**Student:** The rank condition is supposed to give a model-predictive run-to-run controller zero offset. But its model holds the disturbance constant. If my etch chamber drifts from wafer to wafer, what is left of the claim?

**Lecturer:** The rank test survives, and the offset acquires a term proportional to the drift per run. To find it we need the step of the proof that uses constancy. Let $k$ count runs, $u_k$ be the recipe and $y_k$ the measurement, available before run $k+1$. Both have $p$ components, and every output is to be held at a constant set point $r$. The controller's model, with an internal state $x$ and $p$ disturbance states $d$, is

$$x_{k+1}=Ax_k+Bu_k+B_dd_k,\qquad d_{k+1}=d_k,\qquad y_k=Cx_k+Du_k+C_dd_k. \tag{1}$$

The chamber need not obey (1). We take it to be linear, time-invariant, stable and free of noise, with an invertible steady-state gain $G_p$ and a disturbance $w_k$ added to its output. Stable means that all eigenvalues lie inside the unit circle. So there are two constancies: that of $d$ is a design choice, and that of $w$ is an assumption about the chamber.

**Student:** Which of them does the rank condition use?

**Lecturer:** That of $d$. The augmented state $(x,d)$ has the matrices

$$A_a=\begin{pmatrix}A&B_d\\0&I\end{pmatrix},\qquad C_a=\begin{pmatrix}C&C_d\end{pmatrix}.$$

By the Hautus test, this pair is detectable if and only if $C_a$ annihilates no eigenvector of $A_a$ whose eigenvalue $z$ has $|z|\ge1$. For $z\ne1$ the row $d=zd$ forces $d=0$, which leaves the same test for $(A,C)$. For $z=1$ the test demands full column rank of

$$R=\begin{pmatrix}A-I&B_d\\C&C_d\end{pmatrix},$$

and that includes the test for $(A,C)$ at $z=1$. So the augmented model is detectable if and only if $(A,C)$ is detectable and $R$ has full column rank. We can then choose gains $L_x$ and $L_d$, stacked as $L$, that make $A_a-LC_a$ stable. The observer, driven by the innovation $\varepsilon_k$, is

$$\begin{aligned}\varepsilon_k&=y_k-C\hat x_k-Du_k-C_d\hat d_k,\\ \hat x_{k+1}&=A\hat x_k+Bu_k+B_d\hat d_k+L_x\varepsilon_k,\\ \hat d_{k+1}&=\hat d_k+L_d\varepsilon_k.\end{aligned}\tag{2}$$

**Student:** Nothing there needed $d$ to have as many components as $y$.

**Lecturer:** That count makes $L_d$ square. From here on let $A$ be stable, and define the model's steady-state gains

$$G=C(I-A)^{-1}B+D,\qquad G_d=C(I-A)^{-1}B_d+C_d.$$

A Schur complement gives $\det R=\det(A-I)\det G_d$, so the rank condition says that $G_d$ is invertible. Now factor

$$I-A_a+LC_a=\begin{pmatrix}I&L_x\\0&L_d\end{pmatrix}\begin{pmatrix}I-A&-B_d\\C&C_d\end{pmatrix}$$

and take determinants:

$$\det(I-A_a+LC_a)=\det L_d\,\det(I-A)\,\det G_d. \tag{3}$$

A stable observer has no eigenvalue 1, so the left side is nonzero and $L_d$ is invertible.

**Student:** That concerns the estimate. My specification is on the output.

**Lecturer:** Before each run the controller finds the steady state of the model that meets the set point. With $G$ invertible, this target is

$$u^s_k=G^{-1}(r-G_d\hat d_k),\qquad x^s_k=(I-A)^{-1}(Bu^s_k+B_d\hat d_k). \tag{4}$$

A change in $\hat d$ moves $x^s$ by $X$ times that change, where $X=(I-A)^{-1}(B_d-BG^{-1}G_d)$. The controller then minimises a strictly convex quadratic cost in the predicted deviations from the target. If the target is feasible and no constraint is active, the move is linear:

$$u_k=u^s_k-K\xi_k,\qquad \xi_k=\hat x_k-x^s_k.$$

We assume that $A-BK$ is stable, and that the whole loop, chamber included, is stable too. Subtracting the target equations from (2) gives, for $\xi_k$ and the error $e_k=y_k-r$,

$$\xi_{k+1}=(A-BK)\xi_k+(L_x-XL_d)\varepsilon_k,\qquad e_k=\varepsilon_k+(C-DK)\xi_k. \tag{5}$$

With $z$ standing for an advance by one run, this reads $e=M(z)\varepsilon$, where

$$M(z)=I+(C-DK)(zI-A+BK)^{-1}(L_x-XL_d).$$

**Student:** Those equations hold for any $w$. The assumption still hasn't entered.

**Lecturer:** It enters now. If $w$ is constant, the stable loop converges to a fixed point, so $\hat d$ stops changing. Then $L_d\varepsilon=0$ by (2), and since $L_d$ is invertible, $\varepsilon=0$. By (5), $\xi$ and $e$ tend to zero, even if $G_p$ differs from $G$. That is the offset-free result, and the constancy of $w$ served for one step: $\hat d$ stops changing.

**Student:** Then take $w_k=w_0+vk$, with a drift $v$ per run. The observer sums its innovations, so I expect it to catch up.

**Lecturer:** It settles to a steady slope, and it needs a nonzero innovation to keep that slope. In a stable linear loop driven by a ramp, every signal approaches a constant plus a multiple of $k$. Call the slope of $\hat d$ $\delta$. The last line of (2) gives

$$\varepsilon_\infty=L_d^{-1}\delta.$$

By (5), $\xi$ and $e$ then approach constants. The output therefore has zero slope, so the slope $u'$ of the recipe must cancel the drift in the chamber: $G_pu'+v=0$. Since $\xi$ is constant, $u'$ is also the slope of the target, $u'=-G^{-1}G_d\delta$. Equating the two gives $\delta=G_d^{-1}GG_p^{-1}v$, and hence

$$\varepsilon_\infty=(G_dL_d)^{-1}GG_p^{-1}v,\qquad e_\infty=Nv,\qquad N=M(1)\,(G_dL_d)^{-1}GG_p^{-1}. \tag{6}$$

The gain mismatch, which dropped out for constant $w$, now scales the offset through $GG_p^{-1}$.

**Student:** And $G_d^{-1}$ is in there. Does a barely satisfied rank condition give a huge innovation?

**Lecturer:** For a single output and fixed observer poles $z_i$, it does not. In that case (3) gives

$$G_dL_d=\frac{\prod_i(1-z_i)}{\det(I-A)}.$$

If $G_d$ shrinks, $L_d$ must grow in inverse proportion to keep those poles, and $\varepsilon_\infty$ is unchanged.

**Student:** A ramp is one special disturbance. Why should (6) count as the first correction for any other?

**Lecturer:** Let $S(z)$ be the transfer function from $w$ to $e$. It is rational and stable, and the offset-free result says $S(1)=0$. So $S(z)=(1-z^{-1})\Phi(z)$, where $\Phi$ is stable and has a geometrically decaying impulse response $\phi_j$. Write $\Delta w_k=w_k-w_{k-1}$. For a loop that has run since the remote past,

$$e_k=\sum_{j\ge0}\phi_j\,\Delta w_{k-j}.$$

The ramp identifies $\sum_j\phi_j=\Phi(1)=N$. Also, $\Delta w_{k-j}$ differs from $\Delta w_k$ by a sum of $j$ second differences, so

$$\|e_k-N\Delta w_k\|\le\Big(\sum_{j\ge0}j\,\|\phi_j\|\Big)\sup_i\|\Delta^2w_i\|. \tag{7}$$

Take $w_k=f(k/\tau)$, where $f$ has bounded first and second derivatives and $\tau$ is a number of runs. Then $N\Delta w_k$ is of order $1/\tau$ and the remainder is of order $1/\tau^2$.

**Student:** Now put in a chamber. I want nanometres of linewidth.

**Lecturer:** Take a model chamber in which $y$ is the deviation of the linewidth from its set point, so $r=0$, and $u$ is the deviation of the trim-etch time from nominal. The state $x$ is the wall condition, expressed as the linewidth shift it causes:

$$x_{k+1}=ax_k+bu_k,\qquad y_k=x_k+Du_k+d_k.$$

We assume a wall memory $a$ = 0.8, a wall coupling $b$ = 0.05 nm/s and a direct gain $D$ = −1 nm/s. A longer trim narrows the present line, but leaves a wall condition that widens later ones. The steady gain is $G=D+b/(1-a)$ = −0.750 nm/s. Here $B_d=0$ and $C_d=1$, so $G_d=1$ and the rank condition holds.

The chamber itself obeys the same equations with $w$ in place of $d$, and with $b$ and $D$ multiplied by an assumed factor $\gamma$ = 1.2. Thus $G_p=\gamma G$.

For the observer take $L_x=0$ and $L_d=\lambda$, with an assumed $\lambda$ = 0.3; its poles are $a$ and $1-\lambda$. The controller looks one run ahead and minimises $(\xi+D\tilde u)^2+\rho\tilde u^2$ over $\tilde u=u-u^s$, with an assumed weight $\rho$ = 1 nm²/s². This gives $K=D/(D^2+\rho)$. Write $a_K=a-bK$, which is 0.825. With $X=-b/[(1-a)G]$ and $1-DK=\rho/(D^2+\rho)$,

$$M(z)=1+\lambda\theta\,\frac{1-a_K}{z-a_K},\qquad \theta=\frac{\rho\,b}{(D^2+\rho)(1-a)(1-a_K)\,G},$$

and (6) becomes

$$e_\infty=\frac{v}{\gamma}\left(\frac1\lambda+\theta\right). \tag{8}$$

**Student:** You assumed that the whole loop is stable. With the wrong gain, that needs checking.

**Lecturer:** Call the chamber's wall state $x^p$. The difference $x^p-\gamma\hat x$ is multiplied by $a$ in each run, which gives one pole. Once it has decayed, $e=\gamma(\hat x+Du)+w$. The innovation is $\varepsilon=e-(\hat x+Du)-\hat d$, and eliminating $\hat x+Du$ leaves

$$w=(1-\gamma)e+\gamma(\varepsilon+\hat d).$$

Insert $e=M\varepsilon$ and $\hat d=\lambda\varepsilon/(z-1)$:

$$\Phi(z)=\frac{z\,M(z)}{\gamma(z-1+\lambda)+(1-\gamma)(z-1)M(z)}. \tag{9}$$

At $z=1$ this reproduces (8). The denominator times $z-a_K$ is a quadratic whose roots, 0.834 and 0.621, are the other two poles. All three lie inside the unit circle, and the slowest decays by a factor $\mathrm e$ in 5.5 runs.

**Student:** Then how large is the offset?

**Lecturer:** Assume a widening drift $v$ = 0.05 nm per run. The innovation settles at $v/(\gamma\lambda)$ = 0.139 nm. The wall term is $\theta$ = −0.952, so $N$ = 1.98 and the lines of this model stay 0.0992 nm too wide. Iterating the chamber, observer and controller from rest gives 0.0992 nm at run 100. With a fixed recipe the error would by then be 5.0 nm.

**Student:** Why isn't the linewidth error just the innovation? That is the amount by which the model mispredicts the line.

**Lecturer:** Because the target keeps moving and the wall estimate lags behind it, so $\xi$ settles at a nonzero value. With $\rho>0$ the controller compensates just part of that lag, and the rest reaches the linewidth through (5). Taking the innovation for the error would overstate the offset here by 40 percent.

The sign of $\theta$ is that of $b/G$. Our wall opposes the trim, so $\theta$ is negative. Reverse the sign of $b$ and $\theta$ becomes 0.444, with an offset of 0.157 nm. The wall term does not depend on the observer gain: with the original $b$ and an assumed $\lambda$ = 0.6, the first term of (8) shrinks and the offset is 0.0298 nm. Both altered loops are stable by the same quadratic.

**Student:** Go back to the first loop and suppose the drift levels off. How much does the first correction miss?

**Lecturer:** Take $w_k=v\tau\,(1-\mathrm e^{-k/\tau})$ with an assumed $\tau$ = 50 runs. Then $\Delta w_k$ is proportional to $q^k$, where $q=\mathrm e^{-1/\tau}$ = 0.980. Since $q$ exceeds every pole of the loop, this term outlasts the transients, and $e_k/\Delta w_k$ tends to $\Phi(q)$. Equation (9) gives $\Phi(q)$ = 1.96, against $N$ = 1.98. All the higher corrections together lower the error by 1.2 percent. The error itself decays with $\Delta w_k$, so the zero offset returns as the disturbance becomes constant.

Compare the full error from (9) with the first correction $N\Delta w_k$, plotted for the lasting ramp and for the drift that levels off over $\tau$ = 50 runs, both starting from rest with $v$ = 0.05 nm per run, $\gamma$ = 1.2 and $\lambda$ = 0.3. In both cases the error overshoots the first correction during the transient. Under the ramp it then settles at 0.0992 nm, while under the levelling drift it follows $N\Delta w_k$ closely towards zero.

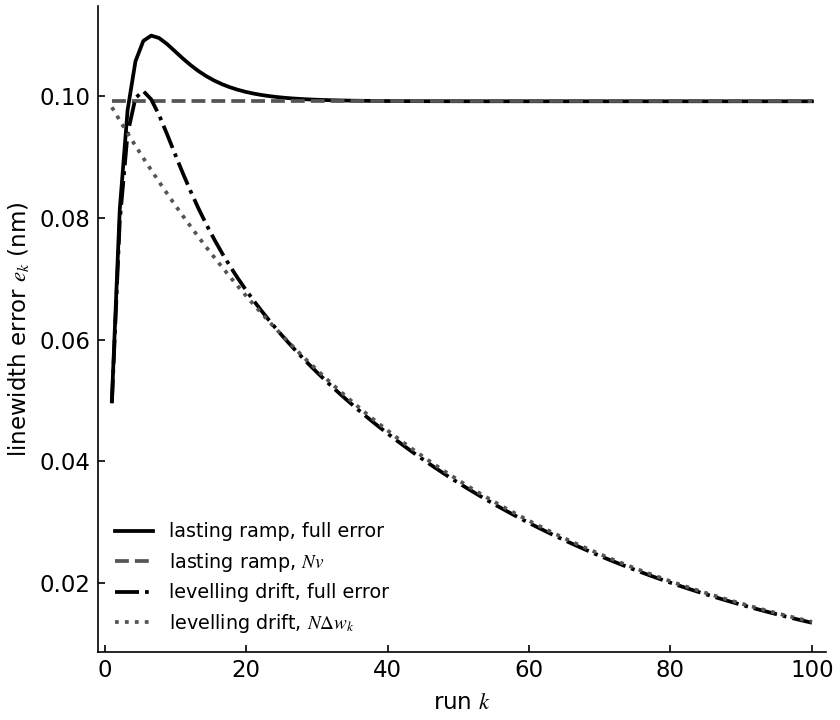

**Student:** One more objection. Under a lasting ramp the trim time grows without bound. You let $k$ go to infinity and still claim that no constraint is active.

**Lecturer:** With a bounded recipe, (8) describes a finite stretch of runs. The trim time rises at $u'=-v/(\gamma G)$ = 0.0556 s per run. Assume a limit of ±10 s on $u$. Starting from rest, the applied value climbs to 5.35 s at run 100 and the target to 5.39 s, both inside the limit. The target reaches it near run 183, and beyond that it is no longer feasible. The offset of 0.0992 nm holds after the transient, with its decay time of 5.5 runs, has died away and before that run is reached.